# How wide is the growth window of GaN? Limits and scaling

A binary compound of fixed composition whose Gibbs energy lies below the chord joining its stable neighbours owns a finite range of chemical potentials. This tutorial derives the width of that range, then follows it as composition, stability, temperature and N₂ pressure change.

## Conventions and duality

Let $x$ be the atomic fraction of B in a binary system A–B, and $g$ the Gibbs energy per atom. Each phase $i$ has a fixed composition $x_i$. In equilibrium no phase may lower the energy further, so

$$(1-x_i)\mu_A+x_i\mu_B\le g_i\quad\text{for all } i,$$

with equality for every phase present. With $\Delta=\mu_B-\mu_A$, the highest permitted $\mu_A$ is

$$\mu_A(\Delta)=\min_i\,(g_i-x_i\Delta),$$

which is the Legendre transform of the convex hull.

In a binary system, a stable compound is therefore an edge of the permitted region, and a tie line is a vertex. With three components, one equality gives a face, two give an edge and three independent ones give a vertex. Hence compound ↔ face, tie line ↔ edge, tie triangle ↔ vertex.

Along an edge both equalities persist, so its direction is orthogonal to both composition vectors. For GaN and AlN as phases of fixed composition, in the order (Ga, Al, N), the direction is $(-1,-1,1)$: raising $\mu_N$ lowers $\mu_{Ga}$ and $\mu_{Al}$ equally.

## Width of the window

Let the hull neighbours of the compound be at $x_1<x<x_2$. The two inequalities give

$$\frac{g-g_1}{x-x_1}\le\Delta\le\frac{g_2-g}{x_2-x}.$$

Let $d>0$ be the depth of the compound below the chord joining its neighbours, per atom. Subtracting the limits gives

$$W=\delta(\mu_B-\mu_A)=\frac{d\,(x_2-x_1)}{(x-x_1)(x_2-x)}.$$

Since $\mu_B=g+(1-x)\Delta$ and $\mu_A=g-x\Delta$, the separate changes from the A-rich to the B-rich end are

$$\delta\mu_B=(1-x)W,\qquad \delta\mu_A=-xW.$$

## Scaling with composition

The width $W$ and the depth $d$ are both energies per atom, so $W/d$ depends on pure numbers. With $a=x-x_1$ and $b=x_2-x$,

$$W=d\left(\frac1a+\frac1b\right).$$

- **Close neighbour, $a\ll b$:** $W=(d/a)(1+a/b)$. The leading term is $d/a$, and the relative correction is $a/b$.
- **Crossover, $a=b$:** both neighbours contribute equally. For a fixed span $L=a+b$, this is the minimum, $W=4d/L$.
- **Near the middle:** with $a=L(1+u)/2$, $W=(4d/L)(1+u^2+\dots)$.

If the neighbours are the elements, then $\delta\mu_B=d/x$ and $|\delta\mu_A|=d/(1-x)$. For a compound poor in B with fixed $e=d/x$, the formation energy released per B atom, $\delta\mu_B$ stays at $e$, while $|\delta\mu_A|=xe(1+x+\dots)$ shrinks.

## GaN between Ga and N₂

Here $x=1/2$, $x_1=0$ and $x_2=1$. Thus $W=4d$, and the nitrogen window is

$$D=\delta\mu_N=2d,$$

the free energy released per GaN formula unit.

The model contains pure GaN, pure condensed Ga and pure ideal N₂ gas. The energies of the condensed phases do not depend on pressure. The formation enthalpy released, $h$, and the entropy lost, $s$, are constants per formula unit, with $s$ referred to $p_0=$ 100 kPa.

Take free atoms as the energy zero. The compiled cohesive energy of GaN is $E_c=$ 4.529 eV per atom (Zoroddu 2001). For the elements, assume binding energies of $e_{Ga}=$ 2.8 eV per atom in condensed Ga and $e_N=$ 4.9 eV per atom in N₂. Identifying $h$ with the energy difference gives

$$h=2E_c-e_{Ga}-e_N,$$

or 1.36 eV in this model. If free atoms were the rivals instead, $e_{Ga}=e_N=0$ and $h$ would be $2E_c=$ 9.06 eV.

The subtraction amplifies errors: at fixed $e_{Ga}$ and $e_N$, a relative change in $E_c$ changes $h$ by $2E_c/h=$ 6.67 times that relative change.

## Temperature and pressure

Nitrogen in the gas has $\mu_N=\tfrac12\mu_{N_2}$, so pressure adds $\tfrac12k_BT\ln(p/p_0)$ to the N-rich limit. The Ga-rich limit, set by GaN and condensed Ga, does not move. Therefore

$$D=h-Ts_p,\qquad s_p=s-\frac{k_B}{2}\ln\frac{p}{p_0}.$$

In dimensionless form, $D/h$ depends on $k_BT/h$, $s/k_B$ and $p/p_0$.

For $s_p>0$ the window closes at

$$T^*=\frac{h}{s_p},\qquad D=s_p(T^*-T).$$

At low temperature $D$ tends to $h$, with correction $-Ts_p$. Near closure it vanishes linearly. The crossover is $T=T^*/2$, where $D=h/2$. Above $T^*$ GaN lies above the chord and has no window.

### Pressure regimes of the closing temperature

Let $T_0=h/s$ and $\varepsilon=(k_B/2s)\ln(p/p_0)$. Then $T^*=T_0/(1-\varepsilon)$.

- **Near the reference pressure, $|\varepsilon|\ll1$:** $T^*\approx T_0(1+\varepsilon)$, and the omitted remainder is $T_0\varepsilon^2/(1-\varepsilon)$.
- **Very low pressure:** with $\Lambda=\ln(p_0/p)\gg2s/k_B$,

$$T^*=\frac{2h}{k_B\Lambda}\left(1-\frac{2s}{k_B\Lambda}+\dots\right).$$

- **Crossover, $\varepsilon=-1$:** $p_c=p_0e^{-2s/k_B}$, where $T^*=T_0/2$.

With an assumed $s=$ 1 meV/K, the model gives $p_c=$ 8.33 × 10⁻⁶ Pa. The table compares the closing temperatures and gives the window at 1000 K.

| $p$ (kPa) | $T^*$ (K) | $T_0(1+\varepsilon)$ (K) | $D$ (eV) |
|---:|---:|---:|---:|
| 10 | 1235 | 1223 | 0.259 |
| 100 | 1358 | 1358 | 0.358 |
| 1000 | 1508 | 1493 | 0.457 |

At this temperature, each tenfold rise in pressure widens the window by $\tfrac12k_BT\ln10=$ 0.0992 eV.

Expanding $T^*=T_0/(1-\varepsilon)$ to first order in $\varepsilon$ gives $T_0(1+\varepsilon)$, and the figure plots both against N₂ pressure, with $h=$ 1.36 eV and $s=$ 1 meV/K held fixed. The curves touch at $p_0$ and separate as the pressure falls. At $p_c$ the first-order form has dropped to zero, while the full result is still $T_0/2$.

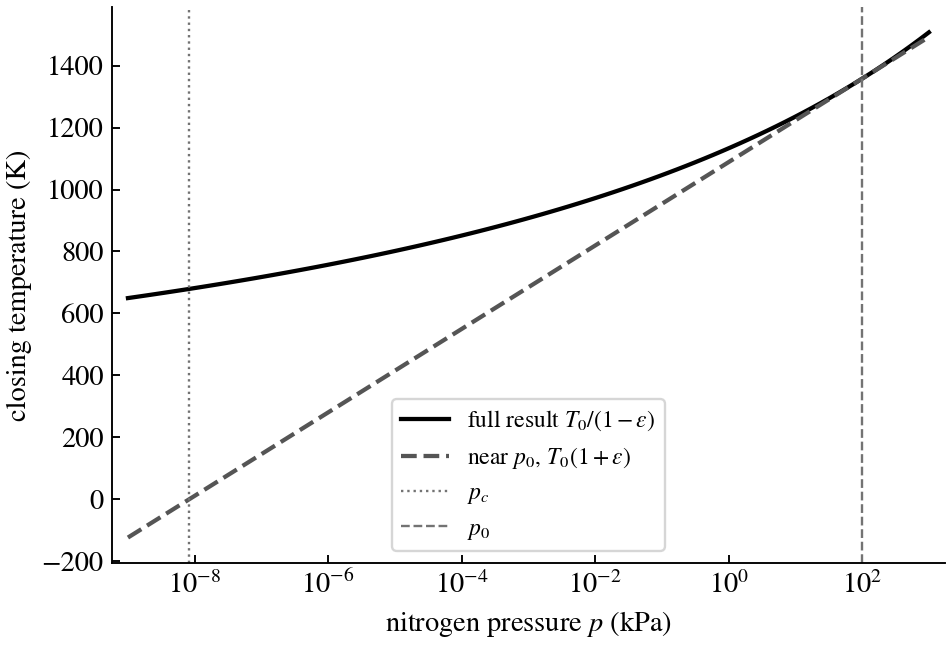

## From energy to a pressure margin

Let $p_{eq}$ be the N₂ pressure at which GaN, condensed Ga and gas coexist. Setting $D=0$ gives

$$p_{eq}=p_0\exp\left[-\frac{2(h-Ts)}{k_BT}\right],\qquad \frac{p}{p_{eq}}=\exp\left(\frac{2D}{k_BT}\right).$$

- **Narrow window, $D\ll k_BT/2$:** $p/p_{eq}=1+2D/(k_BT)+2D^2/(k_BT)^2+\dots$. The pressure margin is proportional to $D$ at leading order.
- **Wide window, $D\gg k_BT/2$:** the pressure ratio is exponentially large in $2D/(k_BT)$.
- **Crossover, $D=k_BT/2$:** the pressure ratio is $e$. Inserting $D=h-Ts_p$ places this at $T_\times=h/(s_p+k_B/2)$, below $T^*$.

At 1000 K and 10 kPa, the model has $D=$ 0.259 eV, which exceeds $k_BT/2=$ 0.0431 eV. Its coexistence pressure is 24.6 Pa, so the N₂ pressure can fall by a factor of 406 from 10 kPa before GaN reaches coexistence.

On heating at 10 kPa, the crossover comes at 1189 K and closure at 1235 K. Between these temperatures GaN is still stable in the model, but 10 kPa exceeds the coexistence pressure by less than a factor of $e$.